# Natural length of a single-gate fully depleted body

## Premises and conventions

Let $x$ run from source ($x=0$) to drain ($x=L$), and let $y$ run from the gated surface ($y=0$) to the back interface ($y=t_s$). The insulator occupies $-t_i<y<0$. All quantities are uniform along the channel width.

- **Body.** It is fully depleted, with uniform acceptor density $N_A$, permittivity $\varepsilon_s$ and no mobile charge. With $q>0$ the elementary charge, the charge density is $-qN_A$.
- **Insulator.** It has permittivity $\varepsilon_i$ and no charge. Its potential is taken as linear in $y$ at each $x$.
- **Gate.** Its effective potential is $V_G'=V_G-V_{FB}$, independent of $x$. The front interface carries no further charge.
- **Back interface.** The vertical field is zero there: $\partial_y\phi(x,t_s)=0$.
- **Vertical profile.** The potential $\phi$ is parabolic in $y$ at each $x$.
- **Closure.** Poisson's equation is imposed at the gated surface, $y=0$.

The last premise is separate from the parabola. Its effect on the length is derived below.

## Step 1: condition at the gated surface

Write $\phi_s(x)=\phi(x,0)$. The linear insulator potential has the slope

$$\partial_y\phi\big|_{\text{ins}}=\frac{\phi_s-V_G'}{t_i}.$$

Without interface charge, the normal displacement is continuous:

$$\varepsilon_s\,\partial_y\phi(x,0^+)=\varepsilon_i\,\frac{\phi_s-V_G'}{t_i}.$$

Define the length

$$h=\frac{\varepsilon_s t_i}{\varepsilon_i}.$$

Then

$$\partial_y\phi(x,0^+)=\frac{\phi_s-V_G'}{h}.$$

## Step 2: coefficients of the parabola

Set $\phi(x,y)=\phi_s(x)+c_1(x)\,y+c_2(x)\,y^2$.

- The surface slope gives $c_1=(\phi_s-V_G')/h$.
- Zero slope at the back gives $c_1+2c_2t_s=0$, so $c_2=-c_1/(2t_s)$.

Hence

$$\phi(x,y)=\phi_s+\frac{\phi_s-V_G'}{h}\left(y-\frac{y^2}{2t_s}\right),$$

$$\partial_y^2\phi=-\frac{\phi_s-V_G'}{h\,t_s}.$$

The surface potential is now the one unknown function.

## Step 3: equation along the channel

Poisson's equation in the body is

$$\partial_x^2\phi+\partial_y^2\phi=\frac{qN_A}{\varepsilon_s}.$$

At $y=0$, the first term is $\phi_s''$. Insert the curvature from Step 2:

$$\phi_s''-\frac{\phi_s-V_G'}{h\,t_s}=\frac{qN_A}{\varepsilon_s}.$$

Define $\lambda^2=h\,t_s$ and collect the constants:

$$\phi_s''=\frac{\phi_s-\phi_\infty}{\lambda^2},\qquad \phi_\infty=V_G'-\frac{qN_A\lambda^2}{\varepsilon_s}=V_G'-\frac{qN_At_st_i}{\varepsilon_i}.$$

The natural length is therefore

$$\boxed{\lambda=\sqrt{\frac{\varepsilon_s}{\varepsilon_i}\,t_s\,t_i}}$$

The value $\phi_\infty$ agrees with Gauss's law for a uniform channel: the depletion charge per area, $-qN_At_s$, divided by the insulator capacitance per area, $\varepsilon_i/t_i$, gives the shift from $V_G'$. The doping sets $\phi_\infty$ but drops out of $\lambda$.

## Step 4: relaxation from source and drain

Let $\eta=\phi_s-\phi_\infty$. Then $\eta''=\eta/\lambda^2$. With end values $\eta_0$ at the source and $\eta_L$ at the drain,

$$\eta(x)=\frac{\eta_0\sinh[(L-x)/\lambda]+\eta_L\sinh(x/\lambda)}{\sinh(L/\lambda)}.$$

For $L\to\infty$ at fixed $x$ and fixed end values, this becomes $\eta_0e^{-x/\lambda}$: the source disturbance falls by a factor $e$ over each distance $\lambda$.

At the midpoint, $\sinh(L/\lambda)=2\sinh(L/2\lambda)\cosh(L/2\lambda)$ gives

$$\eta(L/2)=\frac{\eta_0+\eta_L}{2\cosh(L/2\lambda)}.$$

Let a drain bias $V_D$ raise $\eta_L$ by $V_D$ at fixed $\eta_0$ and $V_G'$. The midpoint potential then rises by the fraction

$$f(\lambda)=\frac{1}{2\cosh(L/2\lambda)}$$

of $V_D$. This is the drain's influence on the middle of the channel in the surface closure.

## Step 5: what the surface closure does

Differentiate the parabola twice with respect to $x$ at constant $V_G'$:

$$\partial_x^2\phi=p(y)\,\phi_s'',\qquad p(y)=1+\frac{y}{h}-\frac{y^2}{2ht_s}.$$

The factor $p$ rises from 1 at the gated surface to $1+t_s/(2h)$ at the back. The vertical curvature, by contrast, is independent of $y$. Thus one parabola with $\phi_s''\neq0$ cannot satisfy Poisson's equation at every depth, and the closure affects the length.

Averaging Poisson's equation over the film replaces $p(0)=1$ by

$$\frac1{t_s}\int_0^{t_s}p(y)\,dy=1+\frac{t_s}{2h}-\frac{t_s}{6h}=1+\frac{t_s}{3h}.$$

The same parabola then relaxes over

$$\lambda_{\text{av}}=\sqrt{ht_s\left(1+\frac{t_s}{3h}\right)}=\sqrt{\lambda^2+\frac{t_s^2}{3}}.$$

So $\lambda$ belongs to the surface closure, and $\lambda_{\text{av}}$ to the averaged one.

## Step 6: the film without the parabola

Now drop the parabolic profile and the closure, but keep the other premises. Subtract the uniform-channel solution from $\phi$. The remainder $\psi$ obeys

$$\partial_x^2\psi+\partial_y^2\psi=0,\qquad \partial_y\psi(x,0)=\frac{\psi(x,0)}{h},\qquad \partial_y\psi(x,t_s)=0.$$

A mode decaying away from the source is

$$\psi=e^{-kx}\cos[k(t_s-y)].$$

Its two second derivatives cancel, and its slope vanishes at $y=t_s$. The surface condition requires

$$k\tan(kt_s)=\frac1h.$$

With $u=kt_s$ and $a=t_s/h$, this is

$$u\tan u=a.$$

On $0<u<\pi/2$ the left side rises continuously from 0 to infinity, so there is one root in this interval. It is the smallest positive root and gives the slowest decay, with length $\Lambda=1/k=t_s/u$.

Since $\lambda^2=ht_s=t_s^2/a$,

$$\left(\frac{\lambda}{\Lambda}\right)^2=\frac{u^2}{a}=\frac{u}{\tan u}.$$

Two consequences follow:

- On $0<u<\pi/2$, $\tan u>u$. Hence $\lambda<\Lambda$: the surface closure gives a shorter length than the slowest film mode.
- For $t_s/h\to0$, $u\to0$ and $u/\tan u\to1$. Hence $\lambda/\Lambda\to1$: the boxed length is the thin-film limit of the modal length.

## Numerical illustration

Take a silicon film with $t_s=$ 50 nm and an oxide with $t_i=$ 5 nm at 300 K. The static relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The SiO$_2$ layer is represented by a model insulator with assumed relative permittivity 4. The lengths below are results of this model.

First,

$$h=\frac{\varepsilon_s t_i}{\varepsilon_i}$$

is 14.6 nm, and $t_s/h$ is 3.42. The boxed formula gives

**$\lambda=$ 27.0 nm.**

The three lengths, and the corresponding midpoint fractions for a channel of length $L=$ 200 nm, are:

| Description | Length (nm) | Midpoint fraction (%) |
|---|---:|---:|
| Parabola, Poisson at surface: $\lambda$ | 27.0 | 2.48 |
| Parabola, Poisson averaged: $\lambda_{\text{av}}$ | 39.6 | 7.93 |
| Slowest film mode: $\Lambda$ | 40.8 | 8.54 |

In the last row, the fraction is the midpoint rise of the slowest mode divided by the rise of its amplitude at the drain. That amplitude obeys the equation of Step 4 with $\Lambda$ in place of $\lambda$.

For this film the slowest mode extends 50.8 % farther than the surface closure states. The value of $\lambda$ is thus the natural length of the surface-closed parabola, while $\Lambda$ sets the slowest decay of the film under the premises of Step 6.

Step 6 is illustrated by plotting $\Lambda$ together with $\lambda$ and $\lambda_{\text{av}}$ against the film thickness $t_s$, with $t_i=$ 5 nm and the relative permittivities 11.7 and 4 held fixed. The three lengths merge for thin films. As the film thickens, $\lambda$ falls increasingly short of $\Lambda$, while $\lambda_{\text{av}}$ stays close to it.

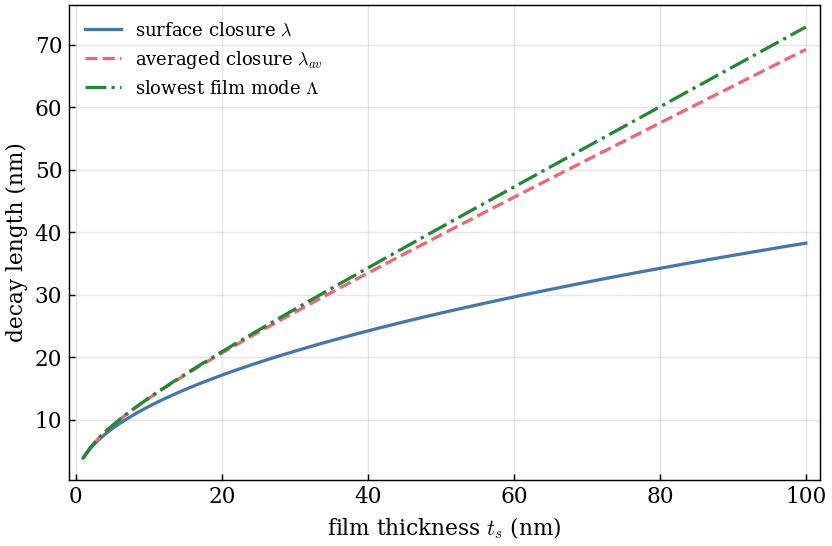

